# Fault classification with few examples and many sensors: solution key

## Problem

An ion implanter reports $p$ sensor readings per run, collected in a vector $\mathbf x$. A faulty run belongs to class 1 (source fault) or class 2 (analyser fault). A linear classifier is trained on $n$ labelled runs of each class. Find its error probability when $p$ and $n$ are both large, state when the error reduces to that of a classifier with known means, and evaluate the result for $p=100$, $n=12$.

**Premises**

1. The two classes are equally likely, and both kinds of misclassification count equally.
2. In class $k$, $\mathbf x$ is Gaussian with mean $\boldsymbol\mu_k$ and covariance $\Sigma$. The matrix $\Sigma$ is positive definite, common to both classes and known.
3. The means are unknown and are replaced by the averages of the $n$ training runs of each class. All training runs and the run to be classified are independent.
4. The Mahalanobis separation $D>0$, defined by $D^2=(\boldsymbol\mu_1-\boldsymbol\mu_2)^{T}\Sigma^{-1}(\boldsymbol\mu_1-\boldsymbol\mu_2)$, stays fixed while $p\to\infty$ and $n\to\infty$ with $p/n\to\gamma$, where $0\le\gamma<\infty$.

**Convention.** $\Phi(z)$ is the probability that a standard normal variable is below $z$.

## Part 1. The classifier in whitened coordinates

Replace $\mathbf x$ by $\Sigma^{-1/2}\mathbf x$. This map is known and invertible, so it changes no classification problem. In the new coordinates both covariances are the identity $I$, and the difference of the means, $\boldsymbol\delta=\boldsymbol\mu_1-\boldsymbol\mu_2$, has length $|\boldsymbol\delta|=D$. All vectors below are in these coordinates.

For equal priors, the smallest error is reached by choosing the class with the larger density. The logarithm of the density ratio is

$$
\tfrac12|\mathbf x-\boldsymbol\mu_2|^2-\tfrac12|\mathbf x-\boldsymbol\mu_1|^2
=(\boldsymbol\mu_1-\boldsymbol\mu_2)\cdot\left(\mathbf x-\tfrac12(\boldsymbol\mu_1+\boldsymbol\mu_2)\right).
$$

Let $\mathbf m_1,\mathbf m_2$ be the training averages. Putting them in place of the means gives the plug-in rule: choose class 1 if

$$
\mathbf w\cdot(\mathbf x-\mathbf m)>0,\qquad
\mathbf w=\mathbf m_1-\mathbf m_2,\qquad
\mathbf m=\tfrac12(\mathbf m_1+\mathbf m_2).
$$

## Part 2. Error of one trained classifier

Hold the training data fixed. For a run of class 1, $\mathbf w\cdot(\mathbf x-\mathbf m)$ is Gaussian with mean $\mathbf w\cdot(\boldsymbol\mu_1-\mathbf m)$ and variance $|\mathbf w|^2$. The run is misclassified when this quantity is negative, which has probability

$$
e_1=\Phi\!\left(-\frac{\mathbf w\cdot(\boldsymbol\mu_1-\mathbf m)}{|\mathbf w|}\right).
$$

In the same way, a run of class 2 is misclassified with probability

$$
e_2=\Phi\!\left(-\frac{\mathbf w\cdot(\mathbf m-\boldsymbol\mu_2)}{|\mathbf w|}\right).
$$

The error of the trained classifier is $e=\tfrac12(e_1+e_2)$.

## Part 3. Separating the estimation noise

Write $\mathbf m_k=\boldsymbol\mu_k+\boldsymbol\varepsilon_k$. The errors $\boldsymbol\varepsilon_1$ and $\boldsymbol\varepsilon_2$ are independent Gaussian vectors with mean zero and covariance $I/n$. Define

$$
\mathbf u=\boldsymbol\varepsilon_1-\boldsymbol\varepsilon_2,\qquad
\mathbf v=\tfrac12(\boldsymbol\varepsilon_1+\boldsymbol\varepsilon_2).
$$

Their covariances are $2I/n$ and $I/(2n)$. Their cross-covariance is $\tfrac12(I/n-I/n)=0$, and they are jointly Gaussian, so they are independent. In these terms

$$
\mathbf w=\boldsymbol\delta+\mathbf u,\qquad
\boldsymbol\mu_1-\mathbf m=\tfrac12\boldsymbol\delta-\mathbf v,\qquad
\mathbf m-\boldsymbol\mu_2=\tfrac12\boldsymbol\delta+\mathbf v .
$$

## Part 4. Numerator and denominator for large $p$ and $n$

**Numerator of $e_1$.** Expanding the product,

$$
A=\mathbf w\cdot(\boldsymbol\mu_1-\mathbf m)
=\tfrac12D^2+\tfrac12\boldsymbol\delta\cdot\mathbf u-\boldsymbol\delta\cdot\mathbf v-\mathbf u\cdot\mathbf v .
$$

The last three terms have mean zero and are mutually uncorrelated, because $\mathbf u$ and $\mathbf v$ are independent with mean zero. Their variances are

$$
\frac{D^2}{4}\,\frac2n=\frac{D^2}{2n},\qquad
\frac{D^2}{2n},\qquad
p\,\frac2n\,\frac1{2n}=\frac p{n^2}.
$$

Hence

$$
\mathrm E[A]=\frac{D^2}{2},\qquad
\mathrm{Var}[A]=\frac{D^2}{n}+\frac{p}{n^2}.
$$

The variance tends to zero, since $p/n^2=(p/n)/n$ and $p/n$ stays bounded. By Chebyshev's inequality, $A\to D^2/2$ in probability.

**Denominator.** Here

$$
|\mathbf w|^2=D^2+2\boldsymbol\delta\cdot\mathbf u+|\mathbf u|^2 .
$$

Each of the $p$ components of $\mathbf u$ has variance $2/n$, so

$$
\mathrm E\left[|\mathbf w|^2\right]=D^2+\frac{2p}{n}.
$$

The term $2\boldsymbol\delta\cdot\mathbf u$ has variance $4D^2(2/n)$. The square of a centred Gaussian of variance $\sigma^2$ has variance $2\sigma^4$, so $|\mathbf u|^2$ has variance $2p(2/n)^2$. The covariance of the two terms vanishes, because it is an odd moment of $\mathbf u$. Therefore

$$
\mathrm{Var}\left[|\mathbf w|^2\right]=\frac{8D^2}{n}+\frac{8p}{n^2}\to0,
$$

and $|\mathbf w|^2\to D^2+2\gamma$ in probability.

The estimation noise therefore lengthens $\mathbf w$ and leaves the limit of the numerator unchanged. This is how the sensor count enters the error.

## Part 5. The limiting error

The limit $D^2+2\gamma$ is positive, so the quotient $A/|\mathbf w|$ converges in probability to the quotient of the limits. Since $\Phi$ is continuous, $e_1$ converges as well. The numerator of $e_2$ differs from $A$ by the replacement $\mathbf v\to-\mathbf v$, which changes neither its mean nor its variance, so $e_2$ has the same limit. With $\gamma$ written as $p/n$,

$$
\boxed{\,e\simeq e_\infty=\Phi\!\left(-\frac{D^2}{2\sqrt{D^2+2p/n}}\right)}
$$

Because $0\le e\le1$, bounded convergence gives the same limit for the error averaged over training sets.

**Reduction to known means.** Put $r=2p/(nD^2)$. Then

$$
e_\infty=\Phi\!\left(-\frac{D}{2\sqrt{1+r}}\right).
$$

This tends to $\Phi(-D/2)$, the error with known means, when $r\to0$. The condition is $n\gg 2p/D^2$. For fixed $D$ it is met when $p/n\to0$. For small $D$, the inequality $n\gg p$ alone does not ensure it: at $D^2=2p/n$ one has $r=1$, however small $p/n$ is.

**Examples needed for a target error.** Let the target be $\varepsilon=\Phi(-z)$ with $0<z<D/2$. The requirement $e_\infty\le\varepsilon$ reads

$$
D^2+\frac{2p}{n}\le\frac{D^4}{4z^2},
$$

and solving for $n$ gives

$$
n\ge\frac{8pz^2}{D^2\,(D^2-4z^2)} .
$$

## Part 6. Average error at finite $p$ and $n$

The limit can be checked against the average error $\bar e$ over training sets, which follows from premises 1 to 3 without any limit. Let $Q=\mathbf w\cdot(\mathbf x-\mathbf m)$ for a run of class 1, with both the run and the training data random. Then $\mathrm E[e_1]=P(Q<0)$. By the symmetry $\mathbf v\to-\mathbf v$, $\mathrm E[e_2]$ is equal to it, so $\bar e=P(Q<0)$.

The vector $\mathbf x-\mathbf m$ is independent of $\mathbf w$. It has mean $\boldsymbol\delta/2$ and covariance $s^2I$ with $s^2=1+1/(2n)$. For given $\mathbf w$, $Q$ is thus Gaussian with mean $\mathbf w\cdot\boldsymbol\delta/2$ and variance $s^2|\mathbf w|^2$, so

$$
\mathrm E\left[e^{itQ}\mid\mathbf w\right]
=\exp\!\left(\tfrac12it\,\mathbf w\cdot\boldsymbol\delta-\tfrac12s^2t^2|\mathbf w|^2\right).
$$

This factorises over the components of $\mathbf w$. A component $w$ is Gaussian with mean $d$, the matching component of $\boldsymbol\delta$, and variance $\tau^2=2/n$. Completing the square in the Gaussian integral gives, for $a>0$ and any complex $b$,

$$
\mathrm E\left[e^{bw-aw^2/2}\right]=\frac{1}{\sqrt{1+a\tau^2}}
\exp\!\left(\frac{bd+b^2\tau^2/2-ad^2/2}{1+a\tau^2}\right).
$$

Insert $b=itd/2$ and $a=s^2t^2$, and multiply over all components, using that the sum of $d^2$ is $D^2$. With

$$
s^2\tau^2=\frac{2n+1}{n^2},\qquad
\frac{s^2}{2}+\frac{\tau^2}{8}=\frac{n+1}{2n},\qquad
q(t)=1+\frac{2n+1}{n^2}\,t^2,
$$

the characteristic function of $Q$ is

$$
\psi(t)=q^{-p/2}\exp\!\left[\frac{D^2}{q}\left(\frac{it}{2}-\frac{n+1}{2n}\,t^2\right)\right].
$$

For given $\mathbf w\ne0$, $Q$ has a Gaussian density, so $P(Q=0)=0$. The Gil-Pelaez inversion formula at zero then gives

$$
\bar e=\frac12-\frac1\pi\int_0^\infty q^{-p/2}
\exp\!\left(-\frac{(n+1)D^2t^2}{2n\,q}\right)
\sin\!\left(\frac{D^2t}{2q}\right)\frac{dt}{t}.
$$

## Part 7. Numerical illustration

Take $p=100$ sensors and $n=12$ training runs each for source and analyser faults. The separation is an assumed parameter of the model, $D=4$. The results belong to this model implanter.

The noise term is $2p/n=16.7$, against $D^2=16$, so $r=1.04$. The limiting formula has the argument

$$
-\frac{D^2}{2\sqrt{D^2+2p/n}}=−1.40
$$

and yields:

| Quantity | Error probability |
|---|---|
| Known means, $\Phi(-D/2)$ | 0.0228 |
| Limiting formula, $e_\infty$ | 0.0808 |
| Finite-sample integral, $\bar e$ | 0.0858 |

Estimating the means multiplies the error by 3.55 according to the limiting formula. The finite-sample average is higher than the limiting value by 0.0050.

For a target error of 0.05, $z=1.64$, and the limiting formula requires $n\ge26.1$, that is, 27 runs per class. At this number the finite-sample integral gives 0.0507, which is still above the target. With one more run per class it gives 0.0497, which meets the target.

How quickly does the error approach its known-means value as training runs are added? The plot shows the finite-sample average and the limiting formula against $n$, with $p=100$ and $D=4$ held fixed. The finite-sample average lies above the limiting value, most clearly at small $n$, and both curves come close to the known-means error only well beyond the $n$ at which they cross the target.

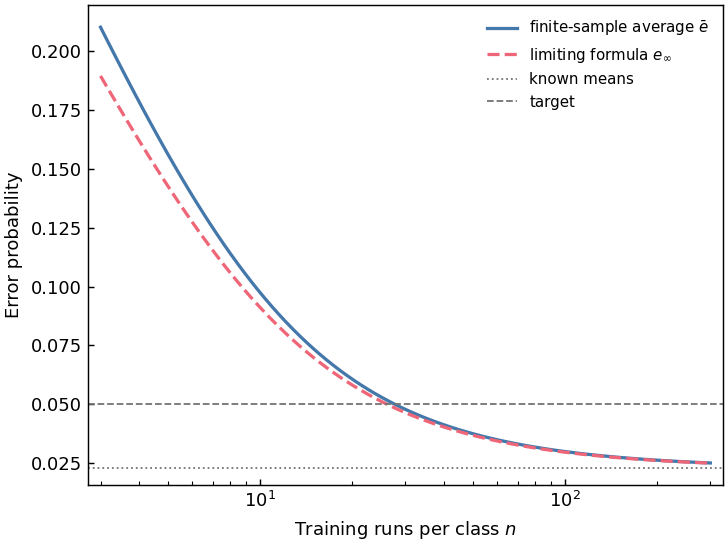

**Answer:** for the model implanter with 12 examples per fault class, the limiting error probability is 0.0808, and the average over training sets is 0.0858.